# Levinson form of the second virial coefficient and continuity at a binding threshold

## Premises and conventions

A three-dimensional gas of nonrelativistic fermions of mass $m$ is in equilibrium at temperature $T$. Its two internal states share the chemical potential $\mu$. With $\beta=1/k_BT$, $z=e^{\beta\mu}$ and $\lambda=\sqrt{2\pi\hbar^2\beta/m}$, the second virial coefficient $b_2$ is defined by the infinite-volume pressure,

$$\beta P=\frac{2}{\lambda^3}\left(z+b_2z^2+\dots\right).$$

Atoms in the same state do not interact. Atoms in different states interact through the central potential $-g\,w(r)$, where the coupling $g$ is an energy. The shape $w$ is piecewise continuous, obeys $|w|\le1$ and vanishes for $r>r_0$. The reduced mass is $m/2$, so the radial equation of the relative motion is

$$H_lu=-\frac{\hbar^2}{m}u''+\left[\frac{\hbar^2l(l+1)}{mr^2}-g\,w(r)\right]u=Eu,\qquad u(0)=0. \tag{1}$$

Partial wave $l$ has $n_l$ bound levels $E_{jl}<0$, each $(2l+1)$-fold degenerate. At $E=\hbar^2k^2/m>0$ it has the phase shift $\delta_l(E)$, taken continuous in $E$ with $\delta_l(\infty)=0$. The wave is *at threshold* if the solution of (1) at $E=0$ is proportional to $r^{-l}$ for $r>r_0$.

## Statement

**Levinson form.** For every real $g$, thresholds included,

$$b_2=-2^{-5/2}+\sqrt2\,\Delta Z_{\rm rel},\qquad \Delta Z_{\rm rel}=S_{\rm b}+S_{\rm c}, \tag{2}$$

where $\Delta Z_{\rm rel}$ is the change of the relative partition function caused by the interaction, and

$$S_{\rm b}=\sum_l(2l+1)\sum_{j=1}^{n_l}\left(e^{\beta|E_{jl}|}-1\right),\qquad S_{\rm c}=\frac{\beta}{\pi}\sum_l(2l+1)\int_0^\infty\delta_l(E)\,e^{-\beta E}\,dE. \tag{3}$$

**Relation to the Beth–Uhlenbeck form.** Away from thresholds, $\Delta Z_{\rm rel}=D_{\rm b}+D_{\rm c}$ with

$$D_{\rm b}=\sum_l(2l+1)\sum_{j=1}^{n_l}e^{\beta|E_{jl}|},\qquad D_{\rm c}=\frac1\pi\sum_l(2l+1)\int_0^\infty\frac{d\delta_l}{dE}\,e^{-\beta E}\,dE. \tag{4}$$

**Continuity.** When wave $l$ gains a bound level, $D_{\rm b}$ jumps by $2l+1$ and $D_{\rm c}$ by $-(2l+1)$. The terms $S_{\rm b}$ and $S_{\rm c}$ are separately continuous, and at fixed $T>0$ the coefficient $b_2$ is an entire function of $g$.

## Proof

### 1. Reduction to the relative motion

Let $Q_N$ be the $N$-particle partition function in a volume $V$. The grand partition function $\Xi=1+zQ_1+z^2Q_2+\dots$ gives

$$\beta PV=\ln\Xi=zQ_1+z^2\left(Q_2-\tfrac12Q_1^2\right)+\dots,\qquad Q_1=\frac{2V}{\lambda^3},$$

so $b_2=(Q_2-\tfrac12Q_1^2)/Q_1$. For the ideal gas, $\ln\Xi=2\sum_{\mathbf p}\ln(1+ze^{-\beta p^2/2m})$. Its $z^2$ coefficient is $-\sum_{\mathbf p}e^{-\beta p^2/m}=-V/(2^{3/2}\lambda^3)$, and division by $Q_1$ gives $-2^{-5/2}$.

The interaction changes the part of $Q_2$ that has one atom in each internal state. Antisymmetry places no restriction on the spatial wave function of this pair, so every $l$ contributes. Its centre of mass, of mass $2m$, supplies the factor $2^{3/2}V/\lambda^3$. Hence $b_2$ changes by $2^{3/2}\Delta Z_{\rm rel}/2$, which is the first equation of (2).

To define the difference of two infinite traces, impose $u(R)=0$ at a radius $R>r_0$. With $Z_l=\operatorname{Tr}e^{-\beta H_l}$ and a superscript 0 for $g=0$,

$$\Delta Z_{\rm rel}=\lim_{R\to\infty}\sum_l(2l+1)\left(Z_l-Z_l^0\right).$$

### 2. Convergence and analyticity

Since $w$ is bounded, the Dyson expansion applies:

$$Z_l-Z_l^0=\sum_{n\ge1}g^n\int_{0<\tau_1<\dots<\tau_n<\beta}d^n\tau\;\operatorname{Tr}\left[e^{-(\beta-\tau_n)H_l^0}\,w\cdots w\,e^{-(\tau_2-\tau_1)H_l^0}\,w\,e^{-\tau_1H_l^0}\right].$$

By the maximum principle, the kernel of $e^{-\tau H_l^0}$ is nonnegative and increases with $R$ towards its infinite-space value $K_l(r,r';\tau)$. The modulus of the trace is therefore bounded by replacing one factor $w$ by $|w|$ and the others by 1. The exponentials then combine into $e^{-\beta H_l^0}$, and the ordered time integral gives $\beta^n/n!$. The $n$th term is at most

$$\frac{(\beta|g|)^n}{n!}\int_0^{r_0}|w(r)|\,K_l(r,r;\beta)\,dr$$

in modulus. The partial waves add up to the free three-dimensional kernel for mass $m/2$, so $\sum_l(2l+1)K_l(r,r;\beta)=4\pi r^2/(2^{3/2}\lambda^3)$. The bounds, summed over $n$ and $l$, give

$$|\Delta Z_{\rm rel}|\le\frac{e^{\beta|g|}-1}{2^{3/2}\lambda^3}\int_0^{r_0}4\pi r^2|w(r)|\,dr. \tag{5}$$

They are independent of $R$ and hold for complex $g$. By dominated convergence, the limit $R\to\infty$ may be taken term by term in $l$ and $n$. The result is a power series in $g$ that converges for every $g$, so $\Delta Z_{\rm rel}$ and $b_2$ are entire.

### 3. The phase shift counts levels

Take the free solutions $s_l(y)=y\,j_l(y)$ and $c_l(y)=-y\,y_l(y)$, built from the spherical Bessel functions of the first and second kind. Their Wronskian is $s_l'c_l-s_lc_l'=1$. Write $s_l=M_l\sin\theta_l$ and $c_l=M_l\cos\theta_l$ with $M_l>0$ and $\theta_l(0)=0$. Then $\theta_l'=1/M_l^2>0$, and $\theta_l(y)-y\to-l\pi/2$ as $y\to\infty$.

For $E>0$ put $u=p(r)\,s_l(kr)+q(r)\,c_l(kr)$, subject to $p's_l+q'c_l=0$. With $U=-mgw/\hbar^2$, equation (1) and the Wronskian give

$$p'=\frac{Uu\,c_l}{k},\qquad q'=-\frac{Uu\,s_l}{k}.$$

Setting $p=A\cos\phi$ and $q=A\sin\phi$ with $A>0$, and using $\phi'=(pq'-qp')/A^2$, yields

$$u=AM_l\sin(\theta_l+\phi),\qquad \phi'=-\frac Uk\,M_l^2\sin^2(\theta_l+\phi),\qquad \phi(0)=0. \tag{6}$$

For $r>r_0$, $\phi$ is a constant phase shift that depends continuously on $k$. As $k\to\infty$, the phase gathered in $kr<1$ vanishes, because in the variable $kr$ the potential is $U/k^2$. For $kr>1$, $M_l$ is bounded, and (6) limits the remaining phase to order $1/k$. Thus $\phi(r_0)$ is the branch $\delta_l$ fixed above.

At a node of $u$, the sum $\theta_l+\phi$ is a multiple of $\pi$, so $\phi'=0$ and the sum is increasing. Each multiple of $\pi$ is therefore crossed at most once. By Sturm's oscillation theorem, the number $N_l(E)$ of levels below $E$ equals the number of nodes in $0<r<R$. For $E>0$ not itself a level,

$$N_l(E)=\left\lfloor\frac{\theta_l(kR)+\delta_l(E)}{\pi}\right\rfloor,\qquad N_l^0(E)=\left\lfloor\frac{\theta_l(kR)}{\pi}\right\rfloor, \tag{7}$$

where $\lfloor\cdot\rfloor$ is the integer part.

### 4. The Levinson form

A level $\varepsilon$ has the weight $e^{-\beta\varepsilon}=\beta\int_\varepsilon^\infty e^{-\beta E}dE$. Summing over levels gives

$$Z_l-Z_l^0=\beta\int_{-\infty}^\infty\left[N_l(E)-N_l^0(E)\right]e^{-\beta E}\,dE.$$

For $E<0$, $N_l^0=0$. By the min–max principle, the negative levels in the sphere descend to the $E_{jl}$ as $R\to\infty$. Each contributes

$$\beta\int_{E_{jl}}^0e^{-\beta E}\,dE=e^{\beta|E_{jl}|}-1.$$

For $E>0$, write $\{\cdot\}$ for the fractional part. Equation (7) becomes

$$N_l-N_l^0=\frac{\delta_l}{\pi}-\left\{\frac{\theta_l(kR)+\delta_l}{\pi}\right\}+\left\{\frac{\theta_l(kR)}{\pi}\right\}.$$

Each fractional part is a periodic sawtooth whose argument is $kR$ plus a phase with a finite limit. By the Riemann–Lebesgue lemma, its oscillating Fourier components drop out of the integral as $R\to\infty$, leaving the mean $1/2$. The two means cancel, and $\delta_l/\pi$ remains. Summation over $l$ with weight $2l+1$, permitted by step 2, proves (2) and (3). No step has excluded a threshold.

### 5. Integration by parts

Levinson's theorem for a bounded potential of finite range states

$$\delta_l(0)-\delta_l(\infty)=\pi(n_l+\eta_l).$$

Here $\eta_l=0$ away from threshold. At threshold, $\eta_0=1/2$, and $\eta_l=1$ for $l\ge1$, where the zero-energy solution is normalisable but is not counted in $n_l$. With $\delta_l(\infty)=0$, integration by parts gives

$$\frac\beta\pi\int_0^\infty\delta_l\,e^{-\beta E}dE=n_l+\eta_l+\frac1\pi\int_0^\infty\frac{d\delta_l}{dE}\,e^{-\beta E}dE.$$

Comparison of (3) and (4) then shows that

$$D_{\rm b}=S_{\rm b}+\sum_l(2l+1)\,n_l,\qquad D_{\rm c}=S_{\rm c}-\sum_l(2l+1)(n_l+\eta_l). \tag{8}$$

The $n_l$ cancel in the sum:

$$\Delta Z_{\rm rel}=D_{\rm b}+D_{\rm c}+\sum_l(2l+1)\,\eta_l. \tag{9}$$

Away from thresholds this is the Beth–Uhlenbeck form. At an $s$-wave threshold it contains an additional $1/2$.

### 6. Crossing a threshold

Since $|w|\le1$, the min–max principle shows that a change $\Delta g$ moves a bound level by at most $|\Delta g|$. A new level therefore enters at $E=0$, where its weight $e^{\beta|E|}-1$ vanishes, and $S_{\rm b}$ is continuous in $g$. By step 2, $S_{\rm c}=\Delta Z_{\rm rel}-S_{\rm b}$ is continuous too. When $n_l$ rises by one, (8) shows that between the two sides of the threshold $D_{\rm b}$ jumps by $2l+1$ and $D_{\rm c}$ by $-(2l+1)$. This completes the proof.

## Zero-range interaction

Now replace the potential by the $s$-wave boundary condition $u'(0)=-u(0)/a$, where $a$ is the scattering length, and leave the waves $l\ge1$ free. For $a>0$ there is one bound state, $u=e^{-r/a}$, at $E=-\hbar^2/ma^2$. The scattering solutions $\sin(kr+\delta_0)$ obey $k\cot\delta_0=-1/a$.

The node count (7) holds if $0<\delta_0<\pi$, which selects

$$\delta_0=\frac\pi2+\arctan\frac xt,\qquad t=\sqrt{\beta E},\qquad x=\frac{\lambda}{\sqrt{2\pi}\,a}.$$

This branch tends to $\pi/2$ at high energy. Step 4 uses the node count and not the value $\delta_0(\infty)$, so (2) and (3) carry over. Let $\Theta$ be the unit step with $\Theta(0)=1/2$. Then $\delta_0(0)=\pi\Theta(x)=\pi(n_0+\eta_0)$, so (8) and (9) carry over as well, with the threshold at $x=0$.

For $x\ne0$, $d\delta_0/dt=-x/(t^2+x^2)$. Inserting $1/(t^2+x^2)=\int_0^\infty e^{-\sigma(t^2+x^2)}d\sigma$, doing the Gaussian integral and substituting $v=|x|\sqrt{1+\sigma}$ gives

$$\int_0^\infty\frac{e^{-t^2}dt}{t^2+x^2}=\frac{\sqrt\pi}{2}\int_0^\infty\frac{e^{-\sigma x^2}d\sigma}{\sqrt{1+\sigma}}=\frac{\sqrt\pi\,e^{x^2}}{|x|}\int_{|x|}^\infty e^{-v^2}dv=\frac{\pi\,e^{x^2}}{2|x|}\operatorname{erfc}|x|.$$

Consequently, for $x\ne0$,

$$D_{\rm b}=\Theta(x)\,e^{x^2},\qquad D_{\rm c}=-\tfrac12\operatorname{sgn}(x)\,e^{x^2}\operatorname{erfc}|x|,\qquad S_{\rm b}=D_{\rm b}-\Theta(x),\qquad S_{\rm c}=D_{\rm c}+\Theta(x). \tag{10}$$

At $x=0$ the phase shift is the constant $\pi/2$, so $S_{\rm c}=1/2$ and $S_{\rm b}=D_{\rm b}=D_{\rm c}=0$. The cases $x>0$, $x=0$ and $x<0$ combine into one entire function of $x$:

$$b_2=-2^{-5/2}+\frac{e^{x^2}}{\sqrt2}\,(1+\operatorname{erf}x)=\frac{3}{4\sqrt2}+\sqrt{\frac2\pi}\,x+\frac{x^2}{\sqrt2}+\dots \tag{11}$$

## Illustration: a model of ⁶Li swept through 832 G

Take zero-range atoms with the mass of ⁶Li, 6.015 amu, in equilibrium at 1.0 × 10⁻⁶ K at each magnetic field $B$. The thermal wavelength is 712 nm. Model the scattering length by

$$a(B)=a_{\rm bg}\left(1-\frac{W}{B-B_0}\right),\qquad\text{so that}\qquad x=\frac{\lambda}{\sqrt{2\pi}\,a_{\rm bg}}\,\frac{B-B_0}{B-B_0-W}.$$

The assumed parameters are the resonance position $B_0$ = 832 G, the width $W$ = −300 G and the background length $a_{\rm bg}$ = −75 nm. The following values, from (10) and (11), belong to this model.

| $B$ (G) | $x$ | $D_{\rm b}$ | $D_{\rm c}$ | $S_{\rm b}$ | $S_{\rm c}$ | $b_2$ |
|---|---|---|---|---|---|---|
| 792 | 0.5825 | 1.4040 | -0.2879 | 0.4040 | 0.7121 | 1.4017 |
| 831 | 0.0127 | 1.0002 | -0.4929 | 0.0002 | 0.5071 | 0.5405 |
| 832 | 0 | 0 | 0 | 0 | 1/2 | 0.5303 |
| 833 | -0.0126 | 0 | 0.4930 | 0 | 0.4930 | 0.5204 |
| 872 | -0.4455 | 0 | 0.3224 | 0 | 0.3224 | 0.2791 |

In the row $B=B_0$, the whole of $\Delta Z_{\rm rel}$ in (9) comes from $\eta_0=1/2$. Between 831 G and 833 G the bound level disappears: $D_{\rm b}$ falls by 1.0002 and $D_{\rm c}$ rises by 0.9859, while $b_2$ falls by 0.0201. By (11), $b_2$ passes through the threshold with the same slope from both sides,

$$\left.\frac{db_2}{dB}\right|_{B_0}=-\frac{\lambda}{\pi\,a_{\rm bg}W},$$

which equals −0.0101 per gauss.

The Beth–Uhlenbeck terms $D_{\rm b}$ and $D_{\rm c}$ are compared with the Levinson terms $S_{\rm b}$ and $S_{\rm c}$ in the figure, which shows them and $b_2$ against $B$ for this model at 1.0 × 10⁻⁶ K. At $B_0$ = 832 G, $D_{\rm b}$ and $D_{\rm c}$ jump by 1 in opposite directions, whereas $S_{\rm b}$ and $S_{\rm c}$ are continuous and $b_2$ is smooth. Above $B_0$ there is no bound level and the two forms coincide, with $D_{\rm b}=S_{\rm b}=0$ and $D_{\rm c}=S_{\rm c}$.

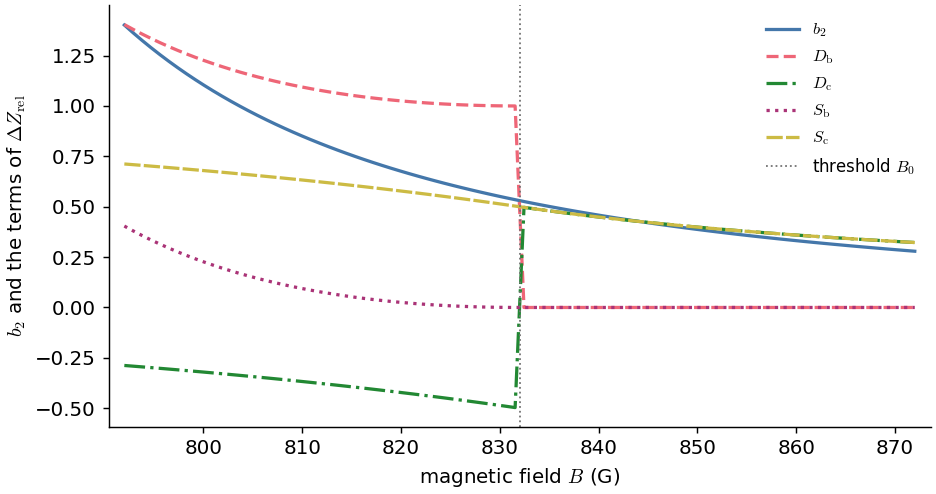

